# Log-concavity of yield over a convex acceptance region

## Premises

A circuit is described by $N$ real parameters. The designer chooses their nominal values, the **design centre** $x\in\mathbb R^N$. A manufactured unit has the parameters $z=x+\xi$, where $\xi$ is a random disturbance, and it passes when $z$ lies in the **acceptance region** $A$, also called the yield body.

For two points $a_0,a_1$ and $0<\lambda<1$ we write $a_\lambda=(1-\lambda)a_0+\lambda a_1$. A set is convex if it contains $a_\lambda$ whenever it contains $a_0$ and $a_1$. A function $f$ with finite, non-negative values is **log-concave** if

$$
f(a_\lambda)\ge f(a_0)^{1-\lambda}f(a_1)^{\lambda}
\tag{1}
$$

for all $a_0,a_1$ and $\lambda$. Where $f$ is positive, (1) says that $\ln f$ is concave. If $f$ vanishes at either end point, (1) imposes no condition.

The premises are:

1. The disturbance is additive and has a probability density $p(\xi)$ that does not depend on $x$.
2. The density $p$ is log-concave.
3. The region $A$ is convex and does not depend on $x$.
4. The admissible design centres form a convex set $D$.

Let $\mathbf 1_A$ equal 1 on $A$ and 0 elsewhere. By premise 1 the density of $z$ is $p(z-x)$, so the **yield**, the probability of passing, is

$$
Y(x)=\int_{\mathbb R^N}K(x,z)\,dz,\qquad K(x,z)=\mathbf 1_A(z)\,p(z-x).
\tag{2}
$$

We shall show that $K$ is log-concave in $x$ and $z$ jointly, and that integration over $z$ preserves this property.

## Step 1: the integrand is log-concave

Five properties follow from definition (1).

- **Level sets.** If $f(a_0)$ and $f(a_1)$ both exceed a level $\eta\ge0$, so does the right side of (1). The set where $f>\eta$ is therefore convex. Convex sets are Lebesgue measurable, so $f$ is measurable.
- **Indicators.** The indicator of a convex set is log-concave. The right side of (1) is zero unless both end points are in the set, and then both sides equal 1.
- **Products.** Multiplying the inequalities (1) for two log-concave functions gives (1) for their product.
- **Affine substitution.** An affine map sends $a_\lambda$ to the same combination of the images of $a_0$ and $a_1$. A log-concave function of an affine expression is thus log-concave.
- **Capping.** For a constant $k>0$, the function $\min(f,k)$ is log-concave. The weighted geometric mean of its two end values exceeds neither $k$ nor $f(a_\lambda)$.

The factor $\mathbf 1_A(z)$ is log-concave in the pair $(x,z)$ by premise 3. The factor $p(z-x)$ is log-concave in the pair by premise 2, because $z-x$ is linear in it. Their product $K$ is therefore log-concave on $\mathbb R^{2N}$.

## Step 2: integrating out one variable

**Lemma.** Let $H(s,t)$, with $s\in\mathbb R^m$ and $t\in\mathbb R$, be log-concave, bounded, and zero for $|t|>k$. Then

$$
Q(s)=\int_{-\infty}^{\infty}H(s,t)\,dt
$$

is log-concave.

**Proof.** Fix $s_0$, $s_1$ and $\lambda$. If $Q(s_0)$ or $Q(s_1)$ is zero, there is nothing to prove. Otherwise the suprema $M_j=\sup_t H(s_j,t)$, for $j=0,1$, are positive and finite. Put $M=M_0^{1-\lambda}M_1^{\lambda}$, and for $0<r<1$ define

$$
J_j(r)=\{t:H(s_j,t)>rM_j\},\qquad J(r)=\{t:H(s_\lambda,t)>rM\}.
$$

These are bounded convex subsets of the line, hence intervals. The intervals $J_0$ and $J_1$ are not empty, since $r<1$. For any $t_0\in J_0(r)$ and $t_1\in J_1(r)$, log-concavity gives

$$
H(s_\lambda,t_\lambda)\ge H(s_0,t_0)^{1-\lambda}H(s_1,t_1)^{\lambda}>(rM_0)^{1-\lambda}(rM_1)^{\lambda}=rM .
$$

Thus $J(r)$ contains every such $t_\lambda$. These points fill an interval whose lower end is the weighted mean of the lower ends of $J_0$ and $J_1$, and likewise for the upper end. With $|J|$ denoting length,

$$
|J(r)|\ge(1-\lambda)|J_0(r)|+\lambda|J_1(r)| .
\tag{3}
$$

To turn lengths into integrals, write the value of $H$ as the integral of 1 over the levels $\eta$ from 0 to $H$. Tonelli's theorem allows the order of integration of a non-negative measurable function to be exchanged, so

$$
Q(s)=\int_0^\infty\bigl|\{t:H(s,t)>\eta\}\bigr|\,d\eta .
$$

At $s_j$, substitute $\eta=rM_j$; levels above $M_j$ contribute nothing. At $s_\lambda$, substitute $\eta=rM$ and discard the non-negative contribution of $r>1$. The results are

$$
Q(s_j)=M_j\int_0^1|J_j(r)|\,dr,\qquad Q(s_\lambda)\ge M\int_0^1|J(r)|\,dr .
$$

Integrating (3) over $r$ now gives

$$
Q(s_\lambda)\ge M\left[(1-\lambda)\frac{Q(s_0)}{M_0}+\lambda\frac{Q(s_1)}{M_1}\right].
$$

A weighted arithmetic mean of positive numbers is at least their weighted geometric mean, because the logarithm is concave. Hence

$$
Q(s_\lambda)\ge M\left(\frac{Q(s_0)}{M_0}\right)^{1-\lambda}\left(\frac{Q(s_1)}{M_1}\right)^{\lambda}=Q(s_0)^{1-\lambda}Q(s_1)^{\lambda},
$$

which proves the lemma.

## Step 3: the yield is log-concave

To meet the conditions of the lemma, truncate the integrand. For a positive integer $k$, let $K_k(x,z)$ equal $\min(K,k)$ when every component of $z$ lies in $[-k,k]$, and zero otherwise. It is a capped log-concave function times the indicator of a convex set, so it is log-concave by Step 1.

Apply the lemma with $t=z_N$ and $s=(x,z_1,\dots,z_{N-1})$. The resulting function is log-concave, is bounded by $2k^2$, and vanishes when any remaining component of $z$ leaves $[-k,k]$. The lemma therefore applies again. After $N$ applications, with Tonelli's theorem identifying the iterated and multiple integrals, the function $Y_k(x)=\int K_k(x,z)\,dz$ satisfies

$$
Y_k(x_\lambda)\ge Y_k(x_0)^{1-\lambda}Y_k(x_1)^{\lambda}.
$$

As $k$ grows, $K_k$ increases to $K$ at every point. By the monotone convergence theorem $Y_k(x)$ tends to $Y(x)$, which is at most 1. Taking the limit on both sides gives, under premises 1 to 3,

$$
\boxed{\,Y(x_\lambda)\ge Y(x_0)^{1-\lambda}\,Y(x_1)^{\lambda}\,}
\tag{4}
$$

for all $x_0,x_1$ and $0<\lambda<1$. The yield is a log-concave function of the design centre.

## Step 4: consequences for design centring

**Every local maximum with positive yield is global.** Let $x_0\in D$ have $Y(x_0)>0$, and let no point of $D$ in some neighbourhood of $x_0$ have a higher yield. Suppose that some $x_1\in D$ had $Y(x_1)>Y(x_0)$. By premise 4 the points $x_\lambda$ are admissible, and by (4)

$$
Y(x_\lambda)\ge Y(x_0)\left[\frac{Y(x_1)}{Y(x_0)}\right]^{\lambda}>Y(x_0).
$$

For small $\lambda$ the point $x_\lambda$ lies in the neighbourhood, which is a contradiction. Thus $x_0$ maximises the yield over all of $D$.

The condition $Y(x_0)>0$ cannot be dropped. Take $A=[-1,1]$ and a disturbance uniform on $[-\tfrac12,\tfrac12]$. Then $Y(0)=1$, while $Y$ vanishes for $|x|>\tfrac32$, and each point of that flat region is a non-strict local maximum.

**The centres that meet a yield target form a convex set.** If $Y(x_0)$ and $Y(x_1)$ both reach a target, so does their geometric mean, and by (4) so does $Y(x_\lambda)$. In particular, the set of global maximisers is convex.

**One gradient bounds the yield everywhere.** Let $Y$ be positive and differentiable at $x_0$, and let $Y(x_1)>0$. The logarithm of (4) can be rearranged as

$$
\frac{\ln Y\bigl(x_0+\lambda(x_1-x_0)\bigr)-\ln Y(x_0)}{\lambda}\ge\ln Y(x_1)-\ln Y(x_0).
$$

As $\lambda\to0$, the left side tends to the directional derivative of $\ln Y$. Exponentiating,

$$
Y(x_1)\le Y(x_0)\exp\!\left[\frac{\nabla Y(x_0)\cdot(x_1-x_0)}{Y(x_0)}\right].
\tag{5}
$$

This also holds when $Y(x_1)=0$. It shows that a stationary point with positive yield is a global maximum.

## Linearised specifications and a Gaussian disturbance

Let each performance be an affine function of $z$, expanded about a reference design $x_{\rm ref}$. An upper or lower limit on it then takes the form $c_i\cdot(z-x_{\rm ref})\le b_i$ with $c_i\ne0$, a lower limit being multiplied by $-1$. Let $\xi$ be Gaussian with zero mean and covariance $CC^{\mathsf T}$, where $C$ is a fixed invertible matrix. Introduce the standardised coordinates

$$
y=C^{-1}(z-x_{\rm ref}),\qquad u=C^{-1}(x-x_{\rm ref}).
$$

The specifications become

$$
n_i\cdot y\le d_i,\qquad n_i=\frac{C^{\mathsf T}c_i}{|C^{\mathsf T}c_i|},\qquad d_i=\frac{b_i}{|C^{\mathsf T}c_i|}.
\tag{6}
$$

Each defines a half-space with outward unit normal $n_i$. Their intersection $S$ is convex. The **margin** $\beta_i=d_i-n_i\cdot u$ is the distance of the nominal performance from its limit, counted in standard deviations of that performance.

The standardised disturbance $y-u$ has the density $\varphi_N(a)=(2\pi)^{-N/2}e^{-|a|^2/2}$. Expanding the squares gives

$$
(1-\lambda)|a_0|^2+\lambda|a_1|^2-|a_\lambda|^2=\lambda(1-\lambda)|a_0-a_1|^2\ge0,
$$

so $\ln\varphi_N$ is concave. Premises 1 to 3 hold, and (4) and (5) apply to the yield as a function of $u$:

$$
Y(u)=\int_S\varphi_N(y-u)\,dy=e^{-|u|^2/2}\int_S e^{u\cdot y}\varphi_N(y)\,dy .
\tag{7}
$$

From here on, take $S$ to be bounded with non-empty interior, and let every $u$ be admissible.

**Existence and uniqueness.** The yield (7) is continuous and positive, and it tends to zero as $|u|\to\infty$. It therefore attains a maximum $Y^*$. If there were two maximisers, $Y$ would be constant on the segment joining them, by Step 4. Since $S$ is bounded, the series of $e^{u\cdot y}$ can be integrated term by term, so $Y$ is analytic along every line. It would then be constant on the whole line through the two points, contrary to its decay. The maximiser $u^*$ is unique.

**Location.** Differentiation of (7) under the integral gives

$$
\nabla Y=\int_S(y-u)\,\varphi_N(y-u)\,dy=Y(u)\,(\bar y-u),
$$

where $\bar y$ is the mean of $y$ over the passing units. At the optimum, therefore, $u^*=\bar y$. Each inequality (6) survives averaging, so $u^*$ lies in $S$.

**A computable bracket.** Apply (5) between an arbitrary $u$ and $u^*$. The exponent is affine in $u^*$, and an affine function on a bounded polyhedron takes its largest value at a vertex $v$. Hence

$$
Y(u)\le Y^*\le U(u)=Y(u)\exp\!\left[\max_v\frac{\nabla Y(u)\cdot(v-u)}{Y(u)}\right].
\tag{8}
$$

The smallest attainable failure probability thus lies between $1-U(u)$ and $1-Y(u)$.

**The gradient in two dimensions.** Let $\varphi$ and $\Phi$ be the standard normal density and distribution function. Because $\nabla_u\varphi_2(y-u)=-\nabla_y\varphi_2(y-u)$, the divergence theorem converts the gradient into a sum over the edges of the polygon $S$:

$$
\nabla Y=-\sum_i w_i\,n_i,\qquad w_i=\int_{\text{edge }i}\varphi_2(y-u)\,d\ell .
\tag{9}
$$

Let edge $i$ run from the vertex $v_i^-$ to the vertex $v_i^+$, with unit tangent $e_i$ and length $L_i$. On it $y-u=\beta_in_i+\tau e_i$, so the density factorises as $\varphi(\beta_i)\varphi(\tau)$. Integration over $\tau$ gives

$$
w_i=\varphi(\beta_i)\left[\Phi\bigl(e_i\cdot(v_i^+-u)\bigr)-\Phi\bigl(e_i\cdot(v_i^--u)\bigr)\right].
\tag{10}
$$

The divergence theorem applied to a constant gives $\sum_iL_in_i=0$. For a triangle, the three normals span the plane, so every vanishing linear combination of them is a multiple of this one. The condition $\nabla Y=0$ is then equivalent to

$$
\frac{w_1}{L_1}=\frac{w_2}{L_2}=\frac{w_3}{L_3}.
\tag{11}
$$

At the optimum the mean probability density is the same on all three edges.

## Numerical illustration: centring an amplifier bias

Consider a model amplifier whose design variables are a bias current $I$ and a bias voltage $V$. The assumed reference design is $I$ = 1 mA and $V$ = 900 mV. The disturbances are independent and Gaussian, with assumed standard deviations $\sigma_I$ = 0.05 mA and $\sigma_V$ = 20 mV, so that $C=\operatorname{diag}(\sigma_I,\sigma_V)$.

Three performances are taken to be affine in $I$ and $V$ throughout. Their reference values and slopes in the table are assumed parameters, and all results below belong to this model.

| $i$ | Performance | Reference value | Slope in $I$ | Slope in $V$ | Specification |
|---|---|---|---|---|---|
| 1 | Power | 2 mW | 2 mW/mA | 0 | at most 2.2 mW |
| 2 | Bandwidth | 50 MHz | 40 MHz/mA | 0.05 MHz/mV | at least 47 MHz |
| 3 | Voltage gain | 100 | 20 per mA | −0.1 per mV | at least 90 |

Equation (6) turns these specifications into a triangle with the following edges.

| $i$ | $n_i$ | $d_i$ | $L_i$ |
|---|---|---|---|
| 1 | (1, 0) | 2.000 | 13.00 |
| 2 | (-0.894, -0.447) | 1.342 | 11.63 |
| 3 | (-0.447, 0.894) | 4.472 | 5.81 |

Its vertices are (2.0, -7.0), (2.0, 6.0) and (-3.2, 3.4). Call the first coordinate of the last vertex $y_{\min}$. At fixed $y_1$, bandwidth bounds $y_2$ from below and gain bounds it from above, at

$$
y_-=\frac{d_2-n_{2,1}\,y_1}{n_{2,2}},\qquad y_+=\frac{d_3-n_{3,1}\,y_1}{n_{3,2}},
$$

where $n_{i,j}$ is component $j$ of $n_i$. Carrying out the $y_2$ integral in (7) leaves a single quadrature:

$$
Y(u)=\int_{y_{\min}}^{d_1}\varphi(y_1-u_1)\left[\Phi(y_+-u_2)-\Phi(y_--u_2)\right]dy_1 .
\tag{12}
$$

Start at the reference design, $u=0$. One sweep solves $\partial Y/\partial u_1=0$ for $u_1$ at fixed $u_2$, and then $\partial Y/\partial u_2=0$ for $u_2$ at the new $u_1$, using (9) and (10). By (5), each root is the maximum of the yield along its whole line. Equations (12) and (8) give the yield and the upper bound after each sweep.

| Sweep | $u_1$ | $u_2$ | $Y$ | $U$ |
|---|---|---|---|---|
| 0 | 0 | 0 | 0.887390 | 1.779226 |
| 1 | 0.3119 | 2.0362 | 0.946001 | 1.263243 |
| 2 | -0.1234 | 2.1564 | 0.962752 | 0.969172 |
| 3 | -0.1364 | 2.1599 | 0.962766 | 0.962920 |
| 4 | -0.1367 | 2.1600 | 0.962766 | 0.962770 |

From the second sweep on, the bound is below 1 and so limits what any further centring can achieve. After six sweeps the bracket (8) has a width of 2.1 × 10⁻⁹, and we take that point as $u^*$. In circuit terms it is $I$ = 0.993 mA and $V$ = 943.2 mV.

At this point the three ratios in (11) share the value 0.00313. The margins are 2.14 for power, 2.19 for bandwidth and 2.48 for gain. They are unequal, and the largest belongs to the shortest edge. Halfway between the reference design and the optimum the yield is 0.9415, which exceeds the geometric mean 0.9243 of the two end values, in agreement with (4).

The position $\theta$ on the line $u=\theta u^*$, which passes through the reference design at $\theta=0$ and the optimum at $\theta=1$, is varied in the plot of $\ln Y$, with the specifications, $\sigma_I$ and $\sigma_V$ held fixed. The curve is concave, and between the two designs it lies above the straight line joining them, as (4) requires. It nowhere rises above its tangent at the reference design, which is the logarithm of the bound (5).

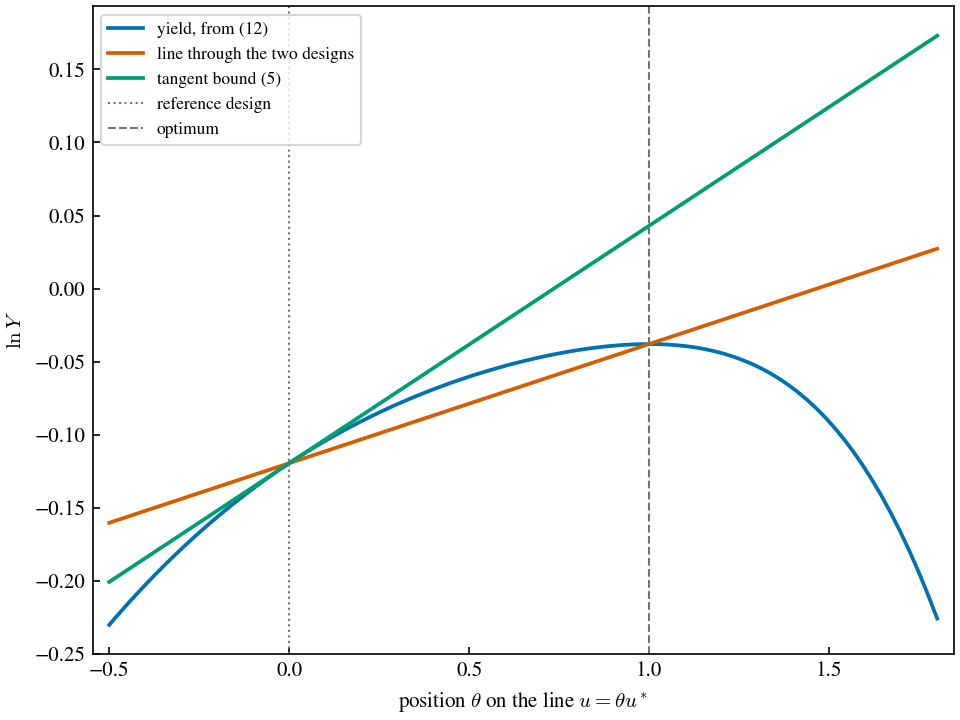

Centring lowers the failure probability of the model amplifier from 11.3 % to 3.72 %. By (8), no other choice of bias current and voltage lowers it by more than the width of the final bracket.